# Spin path integral and the magnon dispersion of a model of EuO

## Problem

EuO is a ferromagnet with the rock-salt structure, so its Eu sites form an fcc lattice. Two compiled values are given:

- the cubic lattice constant, $a$ = 5.144 Å (Söllinger 2010);
- the Curie temperature, $T_C$ = 69.3 K (arXiv:1003.2039).

As a model, place an assumed spin $S$ = 3.5 on each site of a rigid, periodic fcc lattice and assume isotropic nearest-neighbour exchange in zero field:

$$\hat H=-J\sum_{\langle ij\rangle}\hat{\mathbf S}_i\cdot\hat{\mathbf S}_j ,\qquad J>0 .$$

Each bond is counted once. Spin operators are dimensionless, with $[\hat S^x,\hat S^y]=i\hat S^z$. The coupling $J$ is fixed by the assumption that the model's mean-field ordering temperature equals $T_C$.

1. Derive the Euclidean action of the coherent-state path integral.
2. Show that its Wess–Zumino term requires $2S$ to be an integer. Evaluate its phase factor for one circuit at polar angle $\pi/3$.
3. Derive the real-time saddle-point equation.
4. Find the magnon dispersion, the stiffness $D$ in its quadratic limit $Dk^2$, and a bound on the error of that limit.
5. Compute $J$, $D$ and the magnon mass. Compare the quadratic and full dispersions at $k$ = 1, 2 and 5 nm⁻¹, and find a range of $k$ in which they differ by at most 5 % of $Dk^2$.

## Solution

### 1. The Euclidean action

For a unit vector $\mathbf n=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$, define $|\mathbf n\rangle$ as the product of $2S$ identical spinors $\big(\cos\frac\theta2,\;e^{i\phi}\sin\frac\theta2\big)$. In the basis $|S,m\rangle$ it reads

$$|\mathbf n\rangle=\sum_{p=0}^{2S}\binom{2S}{p}^{1/2}\cos^{2S-p}\frac\theta2\,\sin^{p}\frac\theta2\;e^{ip\phi}\,|S,S-p\rangle .$$

Each spinor points along $\mathbf n$, so $\langle\mathbf n|\hat{\mathbf S}|\mathbf n\rangle=S\mathbf n$. The product form also gives the overlap

$$\langle\mathbf n'|\mathbf n\rangle=\Big[\cos\frac{\theta'}2\cos\frac\theta2+e^{-i(\phi'-\phi)}\sin\frac{\theta'}2\sin\frac\theta2\Big]^{2S}.$$

The states resolve the identity:

$$\frac{2S+1}{4\pi}\int\sin\theta\,d\theta\,d\phi\;|\mathbf n\rangle\langle\mathbf n|=1 .$$

Here the $\phi$ integral removes the off-diagonal elements, and the $\theta$ integral is a beta function that makes each diagonal element 1.

Split $Z=\mathrm{Tr}\,e^{-\beta\hat H}$, with $\beta=1/k_BT$, into imaginary-time slices of length $\Delta\tau$ and insert this identity between them. We take the continuum limit on differentiable paths, for which $\Delta\theta$ and $\Delta\phi$ are of order $\Delta\tau$. To first order, each spin then contributes per slice

$$\langle\mathbf n(\tau+\Delta\tau)|\mathbf n(\tau)\rangle\simeq1-2iS\sin^2\frac\theta2\,\Delta\phi\simeq e^{-iS(1-\cos\theta)\Delta\phi}.$$

The Hamiltonian contributes $e^{-H\Delta\tau/\hbar}$, where

$$H=-JS^2\sum_{\langle ij\rangle}\mathbf n_i\cdot\mathbf n_j$$

is its expectation value in the product of coherent states. Multiplying the slices gives $Z=\int\mathcal D\mathbf n\,e^{-\mathcal A_E/\hbar}$, with

$$\mathcal A_E=i\hbar S\sum_i\int_0^{\hbar\beta}(1-\cos\theta_i)\,\partial_\tau\phi_i\,d\tau+\int_0^{\hbar\beta}H\,d\tau . \tag{1}$$

The trace closes each path: $\mathbf n_i(\hbar\beta)=\mathbf n_i(0)$. The first term of (1) is the Wess–Zumino term.

### 2. Solid angle and spin quantisation

Take one spin whose loop avoids the south pole. Span the loop by a smooth cap $\mathbf n(u,\tau)$, periodic in $\tau$, which is a single point at $u=0$ and the loop at $u=1$. The cap's oriented solid angle is

$$\Omega=\int_0^1du\int_0^{\hbar\beta}d\tau\;\mathbf n\cdot(\partial_u\mathbf n\times\partial_\tau\mathbf n).$$

The integrand is the area form $\sin\theta\,d\theta\wedge d\phi=d[(1-\cos\theta)\,d\phi]$. For a cap that avoids the south pole, Stokes' theorem therefore gives $\Omega=\oint(1-\cos\theta)\,d\phi$. The Wess–Zumino term is $i\hbar S\Omega$, and its weight is $e^{-iS\Omega}$.

Now regard $S$ as a free real coefficient, and require the weight to be the same for every cap of a given loop. Two caps join into a closed surface that covers the sphere an integer number $w$ of times, so their solid angles differ by $4\pi w$. The northern and southern caps of a circle realise $w=1$. The requirement is thus

$$e^{-4\pi iS}=1\quad\Longleftrightarrow\quad 2S\in\mathbb Z .$$

For a circuit at $\theta=\pi/3$ with increasing $\phi$, the two caps give

$$\Omega_N=2\pi(1-\cos\theta)=\pi,\qquad\Omega_S=-2\pi(1+\cos\theta)=-3\pi .$$

With $S=7/2$, both yield $e^{-iS\Omega}=i$.

### 3. The Landau–Lifshitz equation

Setting $\tau=it$ turns $e^{-\mathcal A_E/\hbar}$ into $\exp\big(\frac i\hbar\int L\,dt\big)$, with

$$L=-\hbar S\sum_i(1-\cos\theta_i)\,\dot\phi_i-H .$$

A dot denotes $d/dt$. For each spin, the Euler–Lagrange equations for $\theta$ and $\phi$ are

$$\hbar S\sin\theta\,\dot\phi=-\frac{\partial H}{\partial\theta},\qquad\hbar S\sin\theta\,\dot\theta=\frac{\partial H}{\partial\phi}.$$

Insert them into $\dot{\mathbf n}=\dot\theta\,\mathbf e_\theta+\sin\theta\,\dot\phi\,\mathbf e_\phi$. The spherical unit vectors obey $\mathbf n\times\mathbf e_\theta=\mathbf e_\phi$ and $\mathbf n\times\mathbf e_\phi=-\mathbf e_\theta$, so

$$\hbar S\,\dot{\mathbf n}=\frac{\mathbf e_\theta}{\sin\theta}\frac{\partial H}{\partial\phi}-\mathbf e_\phi\frac{\partial H}{\partial\theta}=-\mathbf n\times\frac{\partial H}{\partial\mathbf n}. \tag{2}$$

This is the Landau–Lifshitz equation. It is of first order in time because the Wess–Zumino term is linear in the velocity.

### 4. Magnons on the fcc lattice

The 12 neighbour vectors $\boldsymbol\delta$ are $\frac a2(\pm1,\pm1,0)$ and their cyclic permutations. For the exchange energy, (2) becomes

$$\hbar\,\dot{\mathbf n}_i=JS\,\mathbf n_i\times\sum_{\boldsymbol\delta}\mathbf n_{i+\delta}.$$

Expand about the ground state $\mathbf n_i=\mathbf e_z$ to first order in $\psi_i=n_i^x+in_i^y$:

$$i\hbar\,\dot\psi_i=JS\sum_{\boldsymbol\delta}(\psi_i-\psi_{i+\delta}). \tag{3}$$

A plane wave $\psi_i\propto e^{i(\mathbf k\cdot\mathbf r_i-\omega t)}$ solves (3) with $\hbar\omega=\varepsilon(\mathbf k)$, where

$$\varepsilon(\mathbf k)=JS\sum_{\boldsymbol\delta}(1-\cos\mathbf k\cdot\boldsymbol\delta)=4JS\,(3-c_xc_y-c_yc_z-c_zc_x) \tag{4}$$

and $c_\mu=\cos(k_\mu a/2)$.

To identify $\varepsilon$ with a quantum excitation energy, let $|j\rangle$ be the normalised state obtained by lowering spin $j$ once in the fully polarised state, whose energy is $E_0$. Writing each bond as $\hat S_i^z\hat S_j^z+\frac12(\hat S_i^+\hat S_j^-+\hat S_i^-\hat S_j^+)$ gives

$$(\hat H-E_0)|j\rangle=JS\sum_{\boldsymbol\delta}\big(|j\rangle-|j+\delta\rangle\big).$$

This is the lattice operator of (3), so (4) is the energy of one magnon.

The moments of the neighbour shell are

$$\sum_{\boldsymbol\delta}(\mathbf k\cdot\boldsymbol\delta)^2=2a^2k^2,\qquad\sum_{\boldsymbol\delta}(\mathbf k\cdot\boldsymbol\delta)^4=\frac{a^4}{2}(k^4+Q),$$

where $Q=k_x^2k_y^2+k_y^2k_z^2+k_z^2k_x^2\le k^4/3$. Expanding the cosine in (4) gives the quadratic dispersion

$$\varepsilon\simeq Dk^2=\frac{\hbar^2k^2}{2m^*},\qquad D=JSa^2,\qquad m^*=\frac{\hbar^2}{2D}.$$

Since $x^2/2-x^4/24\le1-\cos x\le x^2/2$ for real $x$, the relative shortfall in any direction obeys

$$0\le1-\frac{\varepsilon(\mathbf k)}{Dk^2}\le\frac{(ka)^2}{36}. \tag{5}$$

### 5. Numbers

In mean-field theory, a spin has levels $-bm$, with $m=-S,\dots,S$ and $b=12J\langle\hat S^z\rangle$. To first order in $b$, the thermal average is

$$\langle\hat S^z\rangle=\frac{b}{k_BT}\,\frac{\sum_m m^2}{2S+1}=\frac{b\,S(S+1)}{3k_BT}.$$

This linearised equation admits a nonzero solution at $k_BT=4JS(S+1)$. Equating that temperature to $T_C$ gives

$$J=\frac{k_BT_C}{4S(S+1)},\qquad D=\frac{k_BT_C\,a^2}{4(S+1)}.$$

With the data and the assumed spin $S$ = 3.5:

- $J$ = 5.97 meV / 63 = 0.0948 meV;
- $D=JS\,a^2$ = 0.3318 meV × 26.46 Å² = **8.78 meV Å²**;
- $m^*=\hbar^2/2D$ = 3.95 × 10⁻²⁸ kg, or 434 electron masses.

Along the cube edge and the body diagonal, (4) reduces to

$$\varepsilon_{[100]}=16JS\sin^2\frac{ka}{4},\qquad\varepsilon_{[111]}=12JS\sin^2\frac{ka}{2\sqrt3}.$$

| $k$ (nm⁻¹) | $Dk^2$ (meV) | $\varepsilon_{[100]}$ (meV) | $\varepsilon_{[111]}$ (meV) | Shortfall along [111] (%) | Bound (5) (%) |
|---|---|---|---|---|---|
| 1 | 0.08779 | 0.08731 | 0.08714 | 0.733 | 0.735 |
| 2 | 0.3512 | 0.3435 | 0.3409 | 2.91 | 2.94 |
| 5 | 2.195 | 1.908 | 1.820 | 17.1 | 18.4 |

For a tolerance $\eta$ = 5 %, the bound (5) guarantees the quadratic law in every direction up to $k=6\sqrt\eta/a$ = 2.61 nm⁻¹, where $Dk^2$ = 0.597 meV.

These values belong to the model: they describe one magnon above the fully polarised ground state, with the assumed spin $S=7/2$, nearest-neighbour exchange and the mean-field calibration of $J$.

How far in $k$ does the quadratic law follow the full dispersion? The figure compares $Dk^2$ with (4) along [100] and [111] for $S$ = 3.5, $J$ = 0.0948 meV and $a$ = 5.144 Å: up to the marked $k$ = 2.61 nm⁻¹, the curves differ by at most 5 % of $Dk^2$. At larger $k$ the full dispersion falls increasingly below the parabola and depends visibly on direction, with the [111] curve lying lowest and flattening towards $12JS$ = 3.98 meV.

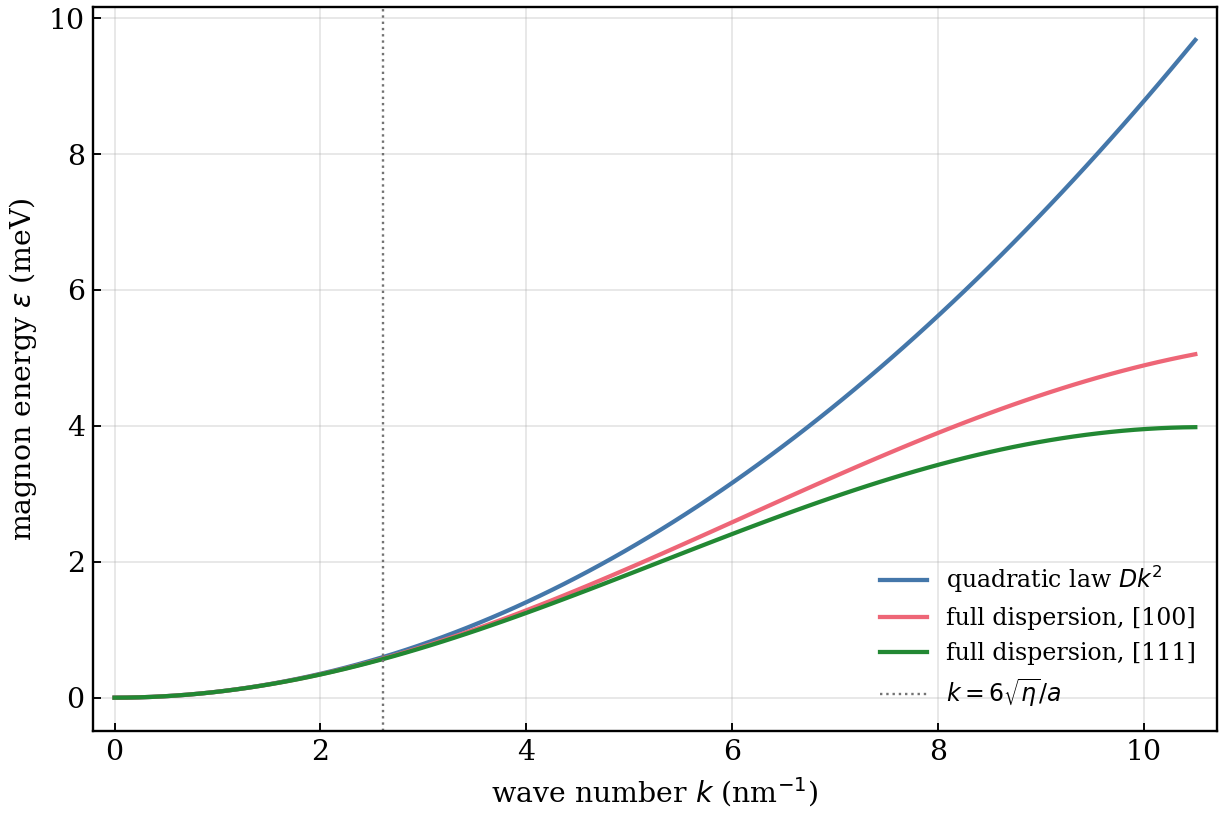

